\section*{Avrami kinetics in a coarsening copper matrix}

\subsection*{Problem}

A plated copper film of thickness $h=1\,\mu\mathrm{m}$ is held at $100\,^{\circ}\mathrm{C}$. At $t=0$ its fine-grained matrix has a mean linear intercept $L_0=100\,\mathrm{nm}$. Large grains grow into this matrix and consume it, driven by the grain-boundary energy stored there. Meanwhile the matrix coarsens as
\begin{equation}
L^2(t)=L_0^2+Kt .
\label{eq:coarsen}
\end{equation}

The film is a model system with these assumed parameters at the holding temperature:
\begin{itemize}
\item boundary energy per area $\gamma=0.6\,\mathrm{J/m^2}$;
\item mobility of the boundary around a large grain $M=0.06\,\mathrm{nm/(s\,MPa)}$;
\item coarsening constant of the matrix $K=20\,\mathrm{nm^2/s}$;
\item number of large grains per film area $N=0.1\,\mu\mathrm{m}^{-2}$.
\end{itemize}

The premises are as follows. All large grains start at $t=0$ with radius zero (site saturation), at independent random positions in a laterally extended film. Each is a cylinder that spans the film thickness. The matrix boundaries are isotropically oriented, and their energy is the sole driving force: surface energy, elastic energy, dislocations and the energy of the large grain's own boundary are left out of the growth law. The transformed fraction $X$ is the area fraction covered by large grains, which equals their volume fraction because the grains are cylinders.

\begin{enumerate}
\item[(a)] Derive the radius $R(t)$ and the fraction $X(t)$.
\item[(b)] Derive the local Avrami exponent
\begin{equation}
n(t)=\frac{d\ln[-\ln(1-X)]}{d\ln t}
\label{eq:ndef}
\end{equation}
and its limits at early and late times.
\item[(c)] Find the times at which $X_a=0.5$ and $X_b=0.9$, and compare them with the times for a matrix that stays at $L_0$.
\item[(d)] Find the Avrami exponent that a straight line through these two points gives.
\item[(e)] Compare the omitted energy of the large grain's own boundary with the driving force that was kept.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Radius and transformed fraction.}
Let $S_V$ be the boundary area per volume of the matrix. A test line that meets a boundary element at angle $\theta$ to its normal sees the element's area reduced by $|\cos\theta|$. For isotropic orientations the mean of this factor is
\begin{equation}
\langle|\cos\theta|\rangle=\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac12 .
\end{equation}
The line therefore crosses $S_V/2$ boundaries per length. This number is also $1/L$ by the definition of the mean linear intercept, so $S_V=2/L$. The energy released per volume swept, which is the driving pressure, and the resulting velocity are
\begin{equation}
P=\gamma S_V=\frac{2\gamma}{L},\qquad
v=\frac{dR}{dt}=MP=\frac{2M\gamma}{L}.
\label{eq:v}
\end{equation}
At the start the pressure is $2\gamma/L_0=12\,\mathrm{MPa}$ and the velocity is
\begin{equation}
v_0=\left(0.06\,\frac{\mathrm{nm}}{\mathrm{s\,MPa}}\right)
\left(12\,\mathrm{MPa}\right)
=0.720\,\mathrm{nm/s}.
\end{equation}

Equation~(\ref{eq:coarsen}) makes the velocity fall with time. Integration from $R(0)=0$ gives
\begin{equation}
R(t)=\int_0^t\frac{2M\gamma\,ds}{\sqrt{L_0^2+Ks}}
=\frac{4M\gamma}{K}\left(\sqrt{L_0^2+Kt}-L_0\right).
\label{eq:R}
\end{equation}
With the dimensionless ratio $\beta=4M\gamma/K$ this reads $R=\beta(L-L_0)$. The product $M\gamma$ has the unit $\mathrm{nm^2/s}$, as $K$ does:
\begin{equation}
M\gamma=36\,\mathrm{nm^2/s},\qquad
\beta=\frac{4\,(36\,\mathrm{nm^2/s})}{20\,\mathrm{nm^2/s}}
=7.20.
\end{equation}

The fraction $X$ follows from the probability that a point of the film is still untransformed. Consider the site nearest to the point. By the triangle inequality, every position on the straight segment between the two also has that site as a nearest site. Since all fronts have the same radius at a given time, no other grain blocks this path. The point is thus transformed when $R$ reaches the distance to its nearest site.

Place $m$ sites independently and uniformly on an area $A=m/N$. Away from the edges, the probability that none lies within $R$ of the point is $(1-\pi R^2/A)^m$. Letting $m$ grow at fixed $N$ gives
\begin{equation}
1-X=\lim_{m\to\infty}\left(1-\frac{\pi N R^2}{m}\right)^m
=e^{-\pi N R^2}.
\end{equation}
Hence
\begin{equation}
X(t)=1-\exp\left[-\pi N\left(\frac{4M\gamma}{K}\right)^2
\left(\sqrt{L_0^2+Kt}-L_0\right)^2\right].
\label{eq:X}
\end{equation}

\paragraph{(b) Local Avrami exponent.}
Since $-\ln(1-X)=\pi NR^2$, equation~(\ref{eq:ndef}) becomes $n=2\,d\ln R/d\ln t=2tv/R$. Insert $v=2M\gamma/L$, $R=(4M\gamma/K)(L-L_0)$ and $Kt=L^2-L_0^2$:
\begin{equation}
n=\frac{Kt}{L(L-L_0)}
=\frac{(L-L_0)(L+L_0)}{L(L-L_0)}
=1+\frac{L_0}{L}
=1+\frac{1}{\sqrt{1+Kt/L_0^2}} .
\label{eq:n}
\end{equation}
The mobility, boundary energy and site density have cancelled. The exponent depends on the relative coarsening of the matrix alone. It decreases steadily, with the limits
\begin{equation}
n\to2\quad(t\to0),\qquad n\to1\quad(t\to\infty).
\end{equation}
At early times $L$ is close to $L_0$ and $R\simeq v_0t$, so the extended area $\pi NR^2$ grows as $t^2$. At late times $R\simeq(4M\gamma/\sqrt K)\sqrt t$, and the extended area grows as $t$. The grains spread in two dimensions throughout, so an exponent near 1 does not imply one-dimensional growth in this model.

The time scale of the change is
\begin{equation}
t_c=\frac{L_0^2}{K}
=\frac{(100\,\mathrm{nm})^2}{20\,\mathrm{nm^2/s}}
=500\,\mathrm{s}.
\end{equation}
The exponent passes $3/2$ when $L=2L_0$, that is, at $t=3t_c=25\,\mathrm{min}$. At that moment $R=\beta L_0$, and equation~(\ref{eq:X}) gives $X=0.150$.

\paragraph{(c) Times for the two fractions.}
The radius needed for a fraction $X$ is
\begin{equation}
R_X=\sqrt{\frac{-\ln(1-X)}{\pi N}} .
\end{equation}
Inverting equation~(\ref{eq:R}) gives $L_X=L_0+KR_X/(4M\gamma)$, and with equation~(\ref{eq:coarsen})
\begin{equation}
t_X=\frac{L_X^2-L_0^2}{K}
=\frac{L_0R_X}{2M\gamma}+\frac{K R_X^2}{16M^2\gamma^2}.
\label{eq:tX}
\end{equation}
The first term is $R_X/v_0$, the time in a matrix that stays at $L_0$. The second term is the delay due to coarsening. It does not depend on $L_0$, and it is proportional to $-\ln(1-X)$, whereas the first term is proportional to the square root of that quantity. The relative delay therefore increases as the transformation proceeds.

For $X_a=0.5$ the radius is $R_a=1.49\,\mu\mathrm{m}=1490\,\mathrm{nm}$. The matrix intercept has then reached
\begin{equation}
L_a=100\,\mathrm{nm}+\frac{1490\,\mathrm{nm}}{7.20}
=306\,\mathrm{nm}.
\end{equation}
The two terms of equation~(\ref{eq:tX}) are
\begin{equation}
t_a=2060\,\mathrm{s}+2130\,\mathrm{s}
=4190\,\mathrm{s}
=69.9\,\mathrm{min}.
\end{equation}
The same steps for $X_b=0.9$ complete the table. Here $t_{\rm fix}=R_X/v_0$ is the time without coarsening.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $X_a=0.5$ & $X_b=0.9$\\
\hline
$R_X$ ($\mu$m) & 1.49 & 2.71\\
$L_X$ (nm) & 306 & 476\\
$t_{\rm fix}$ (min) & 34.4 & 62.7\\
$t_X$ (min) & 69.9 & 180\\
$t_X/t_{\rm fix}$ & 2.03 & 2.88\\
$n(t_X)$ & 1.33 & 1.21\\
\hline
\end{tabular}
\end{center}

Coarsening lengthens the time to $X_a$ by a factor of 2.03 and the time to $X_b$ by a factor of 2.88. Up to $X_b$ the matrix intercept stays below the film thickness.

\paragraph{(d) Exponent from two points.}
On a plot of $\ln[-\ln(1-X)]$ against $\ln t$, the straight line through the two points has the slope
\begin{equation}
\bar n=\frac{\ln\left[\ln(1-X_b)/\ln(1-X_a)\right]}{\ln(t_b/t_a)}
=1.26.
\end{equation}
By the mean value theorem, $\bar n$ equals the local exponent at some time between $t_a$ and $t_b$. Since $n(t)$ decreases, $\bar n$ lies between 1.21 and 1.33, as the number confirms. For a matrix that stays at $L_0$, the same two fractions would give $\bar n=2$, because then $-\ln(1-X)=\pi Nv_0^2t^2$.

The straight line through the two points is drawn here on logarithmic axes, together with $-\ln(1-X)$ for the coarsening matrix and for one that stays at $L_0$, with $L_0=100\,\mathrm{nm}$, $K=20\,\mathrm{nm^2/s}$, $M\gamma=36\,\mathrm{nm^2/s}$ and $N=0.1\,\mu\mathrm{m}^{-2}$. The curve for the coarsening matrix starts close to the fixed-matrix line of slope 2 and bends away from it as its slope falls. The line through the two points follows this curve closely near $X_a$ and $X_b$, but lies well above it at early times.

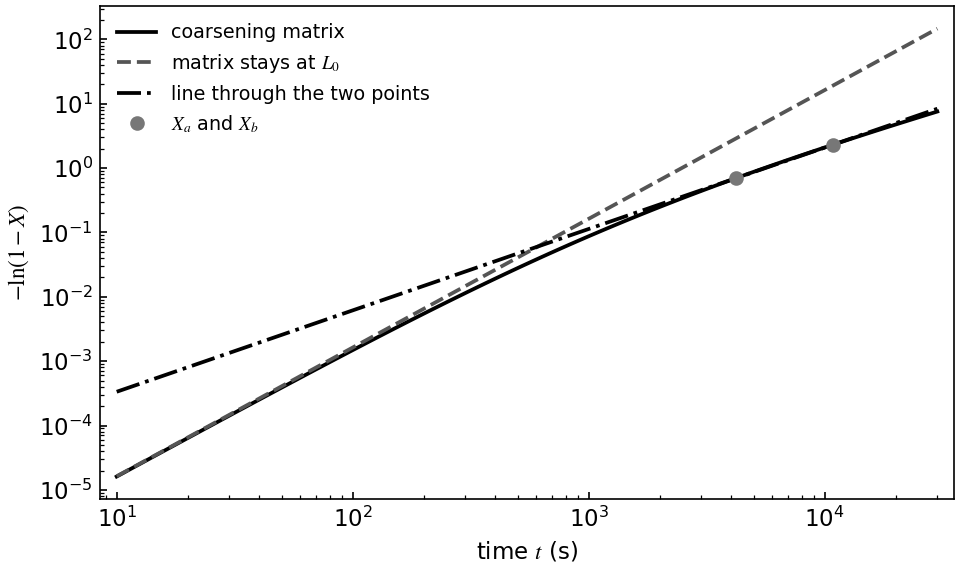

\paragraph{(e) Energy of the large grain's own boundary.}
A cylinder of radius $R$ and height $h$ has removed the matrix boundary energy $(2\gamma/L)\pi R^2h$ and carries the energy $2\pi Rh\gamma$ on its own side wall. At fixed $L$, the net energy released per volume swept is
\begin{equation}
P_{\rm net}=\frac{1}{2\pi Rh}\frac{\partial}{\partial R}
\left(\frac{2\gamma}{L}\pi R^2h-2\pi Rh\gamma\right)
=\frac{2\gamma}{L}-\frac{\gamma}{R}.
\end{equation}
The omitted term, relative to the term kept, is
\begin{equation}
\frac{\gamma/R}{2\gamma/L}=\frac{L}{2R}
=\frac{L}{2\beta(L-L_0)} .
\end{equation}
Along the solution of part (a) this ratio is 0.103 at $X_a$ and 0.0879 at $X_b$. It decreases towards $1/(2\beta)=0.0694$.

The two terms are equal when $R=L/2$. With $R=\beta(L-L_0)$ this occurs at
\begin{equation}
R_*=\frac{\beta L_0}{2\beta-1}=53.7\,\mathrm{nm},
\end{equation}
where $X=9.07 \times 10^{-4}$. Below $R_*$ the net pressure along this solution is negative, so the start from $R=0$ is an idealization of the growth law. Equations~(\ref{eq:R}) to~(\ref{eq:n}) hold under the stated premise that the term $\gamma/R$ is left out.

\subsection*{Result}

In the model film, the coarsening matrix reduces the local Avrami exponent from 2 towards 1 according to $n=1+L_0/L$. The fraction $X_a=0.5$ is reached after 69.9 min and $X_b=0.9$ after 180 min, and the line through these points has the slope 1.26.